INTERCEPTION ON A FIBRE IN KUWABARA FLOW

A particle carried by water has a finite size, so its surface can touch a fibre while its centre is still in moving liquid. This guide finds the single-fibre efficiency for capture of that kind, first from a limiting streamline and then from pressure and a particle count. At each line marked PREDICT, cover what follows and write down your answer.

1. The model and the result

Take parallel fibres of diameter d_f = 2a, lying across the flow and filling a fraction α of the volume, with 0 < α < 1. Each fibre sits on the axis of a cylindrical cell of radius b. Equal solid fractions in cell and filter require a²/b² = α. The particles are spheres of diameter d_p.

Conventions: r is the distance from the fibre axis and θ the angle from the downstream direction. X = r cos θ points downstream and Y = r sin θ across the flow. The scaled radius is s = r/a, so the fibre surface is s = 1 and the cell surface is s = β = 1/√α. A prime means d/ds.

The liquid has constant density and viscosity μ, the flow is steady, and inertia is dropped from the momentum equation:

∇p = μ∇²u, ∇·u = 0.

The boundary conditions are

at r = a: u_r = 0 and u_θ = 0;
at r = b: u_r = U cos θ and vorticity ω = 0.

The zero vorticity at r = b is Kuwabara's condition.

What speed is U? Since ∇·(X u) = u_X, the integral of u_X over the liquid equals the integral of X u_r around the cell surface. That is the integral of b² U cos² θ over a full turn, or πb²U. Hence U is the mean downstream velocity over the whole cell, with the fibre counted at zero velocity.

A particle touches the fibre when its centre reaches r = a + d_p/2. With R = d_p/d_f this is the contact circle s = 1 + R. We require 1 + R < β, so that the circle lies inside the cell.

Let c₀ be the uniform number of particles per volume entering the cell. The efficiency E_R is the number touching the fibre per time and per fibre length, divided by c₀ U d_f. The result to be derived is

E_R = [(1+R)/(2Ku)] · [2 ln(1+R) − 1 + α + (1−α/2)/(1+R)² − (α/2)(1+R)²],

Ku = −½ ln α − 3/4 + α − α²/4.

2. A lemma in calculus

Both routes will meet the function

S(s) = 2s ln s − (1−α)s + (1−α/2)/s − αs³/2.

In terms of it, the result reads E_R = S(1+R)/(2Ku). Four facts are needed.

(i) S(1) = 0 and S′(1) = 0, by substitution.

(ii) S(β) = 2β Ku. To see this, put s² = 1/α and 2 ln β = −ln α into S(s)/s, which gives −ln α − 3/2 + 2α − α²/2.

(iii) Ku > 0. Its derivative with respect to α is −(1−α)²/(2α), which is negative, and Ku = 0 at α = 1.

(iv) S′(s) > 0 for 1 < s ≤ β.

PREDICT: S′ starts from zero at the fibre. What must you know about S″ to prove (iv)?

You need its changes of sign. Differentiation gives

s³ S″ = 2s² + 2 − α − 3αs⁴.

The right side is a concave quadratic in s². At s² = 1 it equals 4(1−α), which is positive; at s² = 1/α it equals −(1−α)²/α, which is negative. It therefore changes sign once, so S′ first rises from zero and then falls. Its final value is

S′(β) = −ln α − 1/2 + α²/2.

This vanishes at α = 1 and has the negative α-derivative −1/α + α, so it is positive for 0 < α < 1. Hence S′ stays positive, and S increases from the fibre to the cell surface.

3. Route one: the limiting streamline

Step 1. Replace two velocity components by one function.

Define ψ by

u_r = (1/r) ∂ψ/∂θ, u_θ = −∂ψ/∂r.

This satisfies ∇·u = 0 identically, and it gives ω = −∇²ψ. The curl of the momentum equation removes the pressure and leaves ∇²ω = 0, so

∇²∇²ψ = 0.

At the cell surface u_r = U cos θ. Integrating over θ, with ψ = 0 on the X axis, gives ψ = Ub sin θ = UY there.

PREDICT: which dependence on θ should you try inside the cell?

The boundary data contain sin θ, and the Laplacian preserves that angular factor. Put

ψ = Ua f(s) sin θ.

Step 2. Find the radial functions.

On a function multiplied by sin θ, the scaled Laplacian acts as

D f = f″ + f′/s − f/s².

For a power, D sⁿ = (n²−1)sⁿ⁻². Applying D twice produces the factor

(n²−1)[(n−2)²−1] = (n−1)²(n+1)(n−3).

PREDICT: the roots are n = 1, 1, −1 and 3. What fourth function goes with the double root?

Differentiating sⁿ with respect to n at n = 1 gives s ln s. Because the root is double, the derivative of the factor also vanishes, so s ln s is a solution. Thus

f = A s ln s + B s + C/s + G s³.

Step 3. Impose the four conditions.

Since D(s ln s) = 2/s and D(s³) = 8s, while s and 1/s give zero, ω = 0 at s = β requires

A/β + 4Gβ = 0, so G = −αA/4.

No flow through the fibre gives f(1) = 0, and no slip gives f′(1) = 0:

B + C + G = 0,
A + B − C + 3G = 0.

Adding the two lines gives 2B = −A − 4G, and then the first line gives C:

B = −(A/2)(1−α),
C = (A/2)(1−α/2).

All four terms now share the factor A/2, and f = (A/2) S(s).

PREDICT: which condition is still unused, and what does it fix?

The radial velocity at the cell surface requires f(β) = β. By fact (ii), Aβ Ku = β, so A = 1/Ku. The stream function is

ψ = [Ua/(2Ku)] S(s) sin θ.

Step 4. Find the streamline that grazes the contact circle.

Consider the upper half of the cell, where sin θ > 0. Let the particle centre follow the streamline ψ = Uak, with 0 < k < β. Its path obeys

f(s) sin θ = k.

PREDICT: at which angle is the particle centre closest to the fibre?

Because f increases with s, the smallest s belongs to the largest sin θ. That is θ = π/2, beside the fibre. There f(s) = k and the downstream velocity is u_X = U f′(s), which is positive.

The incoming streamlines now fall into two groups. If k < f(1+R), the path enters the contact circle and the particle touches. If k > f(1+R), the path stays outside. The limiting streamline has k = f(1+R).

Step 5. Trace it back to the inlet.

At the cell surface ψ = UY, so the limiting streamline enters at height

Y_lim = a f(1+R).

The lower half is the mirror image. The liquid that delivers touching particles therefore enters through a strip of total height 2Y_lim. The component of velocity normal to the cell surface gives this strip a flow rate 2UY_lim per fibre length. Dividing the particle rate 2c₀UY_lim by c₀U d_f = 2c₀Ua gives

E_R = Y_lim/a = f(1+R) = S(1+R)/(2Ku).

Taking the factor 1+R out of S gives the stated formula.

Step 6. Shrink the particle.

PREDICT: does E_R begin with R or with R²?

Both S and S′ vanish at s = 1, so the linear term is absent. The next derivatives there are S″(1) = 4(1−α) and S‴(1) = −8. Taylor's theorem gives

E_R = [(1−α)R² − (2/3)R³ + terms of order R⁴]/Ku.

At fixed α, the limit for small R is E_R → (1−α)R²/Ku, in the sense that the ratio of the two sides tends to one.

4. Route two: pressure and a particle count

This route starts again from the momentum equation. It uses no stream function and traces no limiting streamline.

Step 1. Solve for the pressure.

The divergence of ∇p = μ∇²u, with ∇·u = 0, gives ∇²p = 0. The normal velocity at the cell surface varies as cos θ, so write

p = (μU/a) Π(s) cos θ,

measured from a constant reference pressure. Laplace's equation then gives Π = H/s + Ks.

PREDICT: how can a condition on vorticity become a condition on pressure?

For incompressible flow, the radial momentum equation can be written

∂p/∂r = −(μ/r) ∂ω/∂θ.

At r = b the vorticity is zero for every θ, so its θ-derivative is zero and ∂p/∂r = 0. Hence Π′(β) = −H/β² + K = 0, which gives K = αH and

Π = H(1/s + αs).

Step 2. Find a scalar equation for the radial flow.

Let r be the position vector from the fibre axis. The product rule gives

∇²(r·u) = r·∇²u + 2∇·u.

The last term is zero, and r·u = r u_r. The momentum equation then gives

∇²(r u_r) = (r/μ) ∂p/∂r.

Write r u_r = Ua q(s) cos θ. After scaling, this becomes

q″ + q′/s − q/s² = sΠ′ = H(−1/s + αs).

PREDICT: the homogeneous solutions are s and 1/s. What particular solution produces each term on the right?

The left side turns s ln s into 2/s and s³ into 8s. Therefore

q = Ms + N/s − (H/2)s ln s + (αH/8)s³.

Step 3. Turn no slip into a condition on q.

The condition u_r = 0 at the fibre gives q(1) = 0. Conservation of volume reads

∂(r u_r)/∂r + ∂u_θ/∂θ = 0.

At the fibre u_θ is zero for every θ, so q′(1) = 0. The two conditions are

M + N + αH/8 = 0,
M − N − H/2 + 3αH/8 = 0.

Their sum gives M, and the first line then gives N:

M = (H/4)(1−α),
N = −(H/4)(1−α/2).

Substitution gives q = −(H/4) S(s). The cell condition q(β) = β and fact (ii) give H = −2/Ku. Thus

q = S(s)/(2Ku).

The other velocity component follows from conservation of volume: u_θ = −U q′(s) sin θ.

One momentum component remains to be checked. Let w = μ∇²u − ∇p. Its radial component vanishes by Step 2, and its divergence vanishes because ∇²p = 0 and ∇·u = 0. Hence w_θ cannot depend on θ. But w_θ is proportional to sin θ, so it is zero, and the full momentum equation holds.

Step 4. Follow the particle concentration.

Let c be the number of particle centres per volume. In steady flow without diffusion, ∇·(cu) = 0. With ∇·u = 0 this becomes u·∇c = 0, so c stays constant along each path.

PREDICT: does every centre arriving at the upstream half of the contact circle carry the inlet concentration c₀?

Follow its path backwards in time. In the upstream half cos θ < 0 and q > 0, so u_r < 0 and r grows on the way back. The path cannot return from the downstream half, because on the dividing plane θ = π/2 or 3π/2 the velocity is u_X = Uq′ > 0. The region has no stagnation point, and a radius that keeps growing rules out a closed path. The path therefore leads back to the cell surface, where c = c₀.

Step 5. Count arrivals.

The arrival rate per fibre length is the inward flux through the upstream half of the contact circle. Since r u_r = Ua q cos θ,

arrival rate = c₀ Ua q(1+R) ∫ (−cos θ) dθ, from θ = π/2 to 3π/2.

PREDICT: what is the value of the integral?

It is 2. The arrival rate is 2c₀Ua q(1+R). Dividing by c₀U d_f = 2c₀Ua gives

E_R = q(1+R) = S(1+R)/(2Ku).

This is the stated formula again, now obtained as a flux.

Step 6. Get the small-particle limit from the differential equation.

Set s = 1 in the equation for q. Since q(1) = q′(1) = 0,

q″(1) = −H(1−α) = 2(1−α)/Ku.

The leading Taylor term ½q″(1)R² is (1−α)R²/Ku. It agrees with Route one and needs no expansion of the logarithm.

5. Silica particles in water

Take silica particles of diameter 500 nm, polymer fibres of diameter 5000 nm, and an assumed solid fraction α = 0.1. The numbers below belong to this model filter.

The size ratio is R = 0.100, and Ku = 0.499. The cell surface lies at β = 3.16, outside the contact circle at 1 + R = 1.10. The full formula gives

E_R = 0.0168.

PREDICT: how far from the central plane does the limiting streamline enter the cell?

Its height is Y_lim = aE_R = 42.0 nm. Beside the fibre, the same streamline lies one particle radius, 250 nm, from the fibre surface. The narrow incoming strip has spread because the liquid near the fibre moves slowly: its speed beside the fibre starts from zero at the surface.

The small-R expression gives 0.0180, which is 7.34 percent above the full result. The negative R³ term in Route one gives the direction of this difference.

PREDICT: if the particle diameter is doubled, does E_R become four times as large?

The R² term alone gives a factor of four. The full formula gives 3.75, again below the estimate from the leading term.

The plot below shows E_R against particle diameter from the full formula and from the small-R expression, with d_f = 5000 nm and α = 0.1 held fixed. The vertical lines mark the original and the doubled particle diameter. The two curves start together, and the small-R expression then rises further and further above the full result.

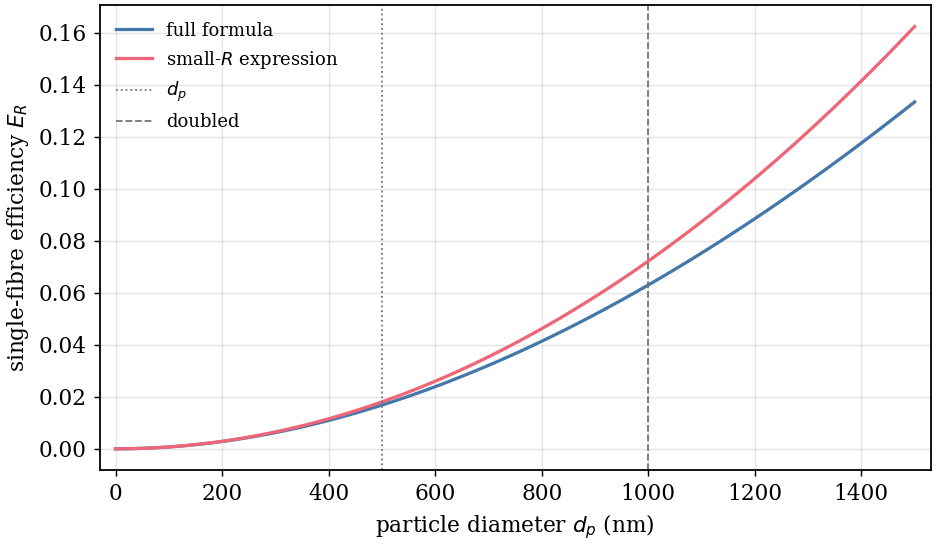

6. What each route assumes

Shared premises

Both routes use the same cell model: parallel fibres across the flow, constant density and viscosity, steady flow without inertia, no slip at the fibre, and Kuwabara's conditions at the cell surface. The particles enter with uniform concentration, and their centres follow the liquid velocity that would exist without them. Diffusion, particle inertia, settling, and forces between particle and fibre are left out. Each particle that touches is counted as caught, and caught particles do not change the flow. The contact circle lies inside the cell. Both routes also use the calculus lemma of Section 2.

Premises of Route one

The stream function used here requires two-dimensional flow with ∇·u = 0, which constant density ensures. The limiting streamline requires f to increase with radius, so that the closest approach lies at θ = π/2 and the streamlines divide into touching and passing groups. Uniform inlet concentration enters at the end, when the strip height is converted into a particle rate. Without that premise Y_lim would be unchanged, but the rate would require an integral of the inlet concentration over the strip.

Premises of Route two

The pressure must be single-valued and satisfy Laplace's equation, which follows here from constant density, constant viscosity and the absence of inertia. The particle count requires a steady concentration that is constant along each path. It also requires every path reaching the upstream half of the contact circle to begin at the inlet; the signs of q and q′ establish this. Uniform inlet concentration enters before the flux integral, where it allows c₀ to be taken outside.

The routes therefore test different steps. Route one obtains the flow from a fourth-order equation and measures the height of a dividing streamline. Route two obtains it from two second-order equations and counts arrivals on a circle. Under the shared premises, both give E_R = S(1+R)/(2Ku).